# Compensation and the slope of a Poole–Frenkel plot

## The quantities and the claim

A storage film contains donor-like traps of density $N_D$, neutral when filled and positive when empty. It also contains acceptors of density $N_A<N_D$. The acceptor levels lie so far below the trap levels that every acceptor holds an electron and is negative. Free electrons have density $n$. They are nondegenerate, $n\ll N_c$, where $N_c$ is the effective density of states of the conduction band.

Let $q>0$ be the elementary charge, $F$ the magnitude of the field and $\varepsilon$ the permittivity felt by an escaping electron. An electron at distance $r$ from an empty trap, on the side towards which the field force pulls it, has the potential energy

$$U(r)=-\frac{q^2}{4\pi\varepsilon r}-qFr .$$

**Predict:** where is the top of the barrier, and how far does it lie below the zero-field band edge?

Setting $U'(r)=0$ gives $r_m=\sqrt{q/(4\pi\varepsilon F)}$. The two terms are equal there, and $U(r_m)=-\beta\sqrt F$ with

$$\beta=\sqrt{\frac{q^3}{\pi\varepsilon}} .$$

Here $\beta\sqrt F$ is an energy. With a zero-field ionisation energy $E_0$, the barrier left at field $F$ is

$$\Phi(F)=E_0-\beta\sqrt F>0 .$$

The current is drift current, $J=qn\mu F$, with a mobility $\mu$ independent of field and temperature. Hence $\ln(J/F)=\ln n+\text{constant}$, and the plot shows how $n$ responds to the barrier.

The claim concerns the slope of $\ln(J/F)$ against $\sqrt F$ at fixed temperature $T$:

- It tends to $\beta/(kT)$ when $n\ll N_A$ and $n\ll N_D-N_A$.
- It tends to $\beta/(2kT)$ when $N_A\ll n\ll N_D$.

The apparent activation energy, defined as $E_a=-\partial\ln(J/F)/\partial(1/kT)$ at fixed $F$, is halved between the same two limits. For this part $N_c\propto T^{3/2}$, while $E_0$ and $\varepsilon$ do not depend on temperature.

## Route one: balance of emission and capture

**Step 1. Write the two rates.** Neutrality fixes the density of empty traps:

$$N_D^+=n+N_A,\qquad N_D^0=N_D-N_A-n .$$

Filled traps emit at the rate $e(F)\,N_D^0$ per volume. Empty traps capture at the rate $c\,n\,N_D^+$. In a uniform steady state the two are equal:

$$\frac{n(n+N_A)}{N_D-N_A-n}=\frac{e(F)}{c}\equiv K(F).$$

**Predict:** what fixes $e/c$ at zero field?

Thermal equilibrium does. Let a filled trap have $g$ equivalent states and an empty one a single state. With Fermi level $E_F$, band edge $E_C$ and trap level $E_C-E_0$,

$$n=N_ce^{(E_F-E_C)/kT},\qquad \frac{N_D^0}{N_D^+}=g\,e^{(E_F-E_C+E_0)/kT}.$$

The Fermi level cancels from $nN_D^+/N_D^0$, which leaves $K(0)=(N_c/g)\,e^{-E_0/kT}$.

**Step 2. Switch on the field.** The lowered barrier multiplies the emission rate by $e^{\beta\sqrt F/kT}$. The capture coefficient $c$ is taken as independent of field. Therefore

$$K(F)=\frac{N_c}{g}\,e^{-\Phi(F)/kT}.$$

**Step 3. Solve for the free density.** The balance is the quadratic equation

$$n^2+(N_A+K)\,n-K(N_D-N_A)=0 .$$

Its positive root, written without a difference of nearly equal terms, is

$$n=\frac{2(N_D-N_A)K}{N_A+K+\sqrt{(N_A+K)^2+4(N_D-N_A)K}} .$$

**Predict:** before differentiating, how does $n$ scale with $K$ in each limit of the claim?

Return to the balance. If $n$ is small beside both $N_A$ and $N_D-N_A$, it reads $nN_A\approx K(N_D-N_A)$, so $n\propto K$. If $N_A\ll n\ll N_D$, it reads $n^2\approx KN_D$, so $n\propto K^{1/2}$. In the first case the acceptors fix the number of empty traps. In the second, each emitted electron creates its own capture centre.

**Step 4. Find the response between the limits.** Take the logarithm of the balance:

$$\ln n+\ln(n+N_A)-\ln(N_D-N_A-n)=\ln K .$$

Differentiate with respect to $\ln K$ and define $s=d\ln n/d\ln K$. Since $dn=n\,d\ln n$,

$$s\left[1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}\right]=1 ,$$

$$\boxed{\,s=\left[1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}\right]^{-1}}$$

**Step 5. Turn the response into a slope.** At fixed temperature $d\ln K/d\sqrt F=\beta/(kT)$, so

$$\frac{\partial\ln(J/F)}{\partial\sqrt F}=s\,\frac{\beta}{kT}.$$

For $n\ll N_A$ and $n\ll N_D-N_A$, both fractions in $s$ vanish and $s\to1$. For $N_A\ll n\ll N_D$, the first fraction tends to one and the second vanishes, so $s\to1/2$. This is the claim for the slope.

**Step 6. Repeat for temperature.**

**Predict:** does the factor $N_c\propto T^{3/2}$ spoil the halving?

With $b=1/(kT)$, $\ln N_c=-\tfrac32\ln b+\text{constant}$. Hence $\partial\ln K/\partial b=-\Phi-\tfrac32kT$, and

$$E_a=s\left(E_0-\beta\sqrt F+\tfrac32kT\right).$$

The whole bracket carries the factor $s$. At a given field and temperature, $E_a$ therefore halves along with the slope.

## Route two: fluctuations in the number of free electrons

This route uses no emission or capture rate. It counts arrangements and reads the slope from the spread of the electron number.

**Step 1. Count the arrangements.** A neutral volume $V$ holds $M_D=N_DV$ traps and $M_A=N_AV$ filled acceptors. If $N$ electrons are free, $M_A+N$ traps are empty and $M_D-M_A-N$ are filled. Measure energy from the top of the lowered barrier and assign each filled trap the energy $-\Phi(F)$. The free electrons form a classical gas whose one-particle partition function is $VN_c$.

**Predict:** which factors enter the statistical weight of a given $N$?

There are four:

- a binomial coefficient for the choice of empty traps;
- $g$ for each filled trap;
- $e^{\Phi/kT}$ for each filled trap;
- $(VN_c)^N/N!$ for the free electrons.

After factors independent of $N$ are dropped,

$$W(N)=\binom{M_D}{M_A+N}\frac{z^N}{N!},\qquad z=\frac{VN_c}{g}\,e^{-\Phi(F)/kT}.$$

**Step 2. Connect response and fluctuation.** The mean is $\langle N\rangle=\sum NW/\sum W$. Each derivative $z\,d/dz$ brings down a factor $N$, so

$$z\frac{d\langle N\rangle}{dz}=\langle N^2\rangle-\langle N\rangle^2=\operatorname{Var}N .$$

Divide by the mean:

$$s=\frac{d\ln\langle N\rangle}{d\ln z}=\frac{\operatorname{Var}N}{\langle N\rangle}.$$

At fixed temperature $d\ln z/d\sqrt F=\beta/(kT)$. The slope of the plot is therefore $\beta/(kT)$ times the ratio of variance to mean.

**Predict:** what is this ratio when the number of empty traps is practically fixed by acceptors?

The ratio of successive weights is

$$\frac{W(N+1)}{W(N)}=\frac{z\,(M_D-M_A-N)}{(M_A+N+1)(N+1)} .$$

If the relevant $N$ are small beside $M_A$ and $M_D-M_A$, this becomes $\lambda/(N+1)$ with constant $\lambda=z(M_D-M_A)/M_A$. That is the ratio for a Poisson distribution, whose variance equals its mean. Hence $s=1$.

**Step 3. Find the variance in general.** Let $V$ grow at fixed densities, with $n>0$ and $N_D-N_A-n>0$. Stirling's formula then gives

$$\frac{d\ln W}{dN}=\ln\frac{z\,(M_D-M_A-N)}{N(M_A+N)} ,$$

$$-\frac{d^2\ln W}{dN^2}=\frac1N+\frac1{M_A+N}+\frac1{M_D-M_A-N}.$$

The first derivative vanishes at the peak. In the limit of large $V$ the distribution around the peak is Gaussian to leading order, its mean divided by $V$ is the peak density $n$, and its variance is the reciprocal of the second expression. Dividing the variance by $N=nV$ gives

$$s=\left[1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}\right]^{-1}.$$

**Predict:** which terms survive without compensation?

For $N_A\ll n\ll N_D$, the first two terms of the curvature are equal and the third vanishes beside them. The curvature is $2/N$, the variance is $N/2$, and $s=1/2$. Creating a free electron also creates an empty trap, so two equal counting penalties narrow the distribution.

**Step 4. Read off the activation energy.** Temperature enters the relative weights through $z$ alone. Since $\partial\ln z/\partial(1/kT)=-\Phi-\tfrac32kT$, the same ratio gives $E_a=s(\Phi+\tfrac32kT)$. Both parts of the claim follow again.

**Check the counting.** Take a model volume with 250 traps and 50 acceptors, and choose $z$ so that Stirling's peak lies at $N=$ 50. Summing $W(N)$ over all allowed $N$ gives $\operatorname{Var}N/\langle N\rangle=$ 0.548. The large-volume formula gives 0.545. The two differ by 0.4 percent.

## What each route assumes

Both routes share these premises:

- The film is locally neutral, and the field is uniform.
- Traps are identical and independent, and each has one Coulomb barrier lowered by $\beta\sqrt F$.
- Acceptors stay filled, and free electrons are nondegenerate.
- The mobility is independent of field and temperature.

**Route one** assumes a steady state in which emission balances capture. It applies the barrier lowering along the field to the whole emission rate and keeps the capture coefficient independent of field. It also takes capture as proportional to the product of the mean densities $n$ and $N_D^+$. Equilibrium is invoked at zero field, to fix $e/c$.

**Route two** assumes that the populations at field $F$ follow thermal weights at temperature $T$, with $\Phi(F)$ as the binding energy. It needs no rate law. Its general formula uses a large volume; the identity between response and variance holds for any volume in which $\langle N\rangle>0$.

## Apply it to a model oxynitride film

Take a film at 450 K and 3 × 10⁶ V/cm. The model parameters are all assumed:

- relative permittivity $\varepsilon/\varepsilon_0=$ 4;
- $E_0=$ 1.2 eV;
- $N_c=$ 5 × 10¹⁹ cm⁻³ at this temperature;
- $g=$ 2;
- $N_D=$ 10¹⁹ cm⁻³.

The barrier lowering is 0.657 eV, which leaves $\Phi=$ 0.543 eV. Three assumed acceptor densities give:

| $N_A$ (cm⁻³) | $n$ (cm⁻³) | $s$ | Slope ((cm/MV)$^{1/2}$) | $E_a$ (eV) |
|---|---|---|---|---|
| 10¹⁸ | 1.88 × 10¹⁴ | 1.00 | 9.78 | 0.601 |
| 10¹⁶ | 1.03 × 10¹⁶ | 0.663 | 6.49 | 0.399 |
| 10¹³ | 1.44 × 10¹⁶ | 0.500 | 4.89 | 0.300 |

The first row is the compensated limit and the last row the uncompensated one. In the first row the acceptors number a tenth of the traps, yet the slope is the full one: the comparison that matters is $N_A$ with $n$, as well as $n$ with $N_D-N_A$.

The plot below shows $s$ against the acceptor density at 450 K for the film's field of 3 × 10⁶ V/cm and for a third of it, with the other model parameters unchanged. Both curves rise from 1/2 to 1 as compensation takes over. At the lower field fewer electrons are free, so the rise comes at a smaller $N_A$.

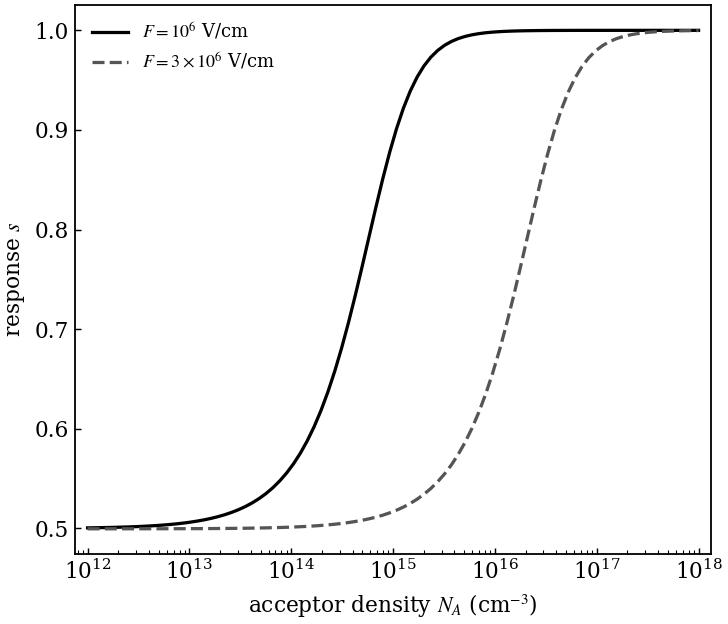

**Predict:** what happens if the slope in the last row is read as $\beta/(kT)$?

The inferred $\beta$ is too small by the factor $s$. Because $\beta\propto\varepsilon^{-1/2}$, the inferred permittivity is $\varepsilon/s^2$. For the last row this gives a relative permittivity of 16.0, although the model film has 4. Dividing the measured slope by $s$ before extracting $\varepsilon$ restores the model value.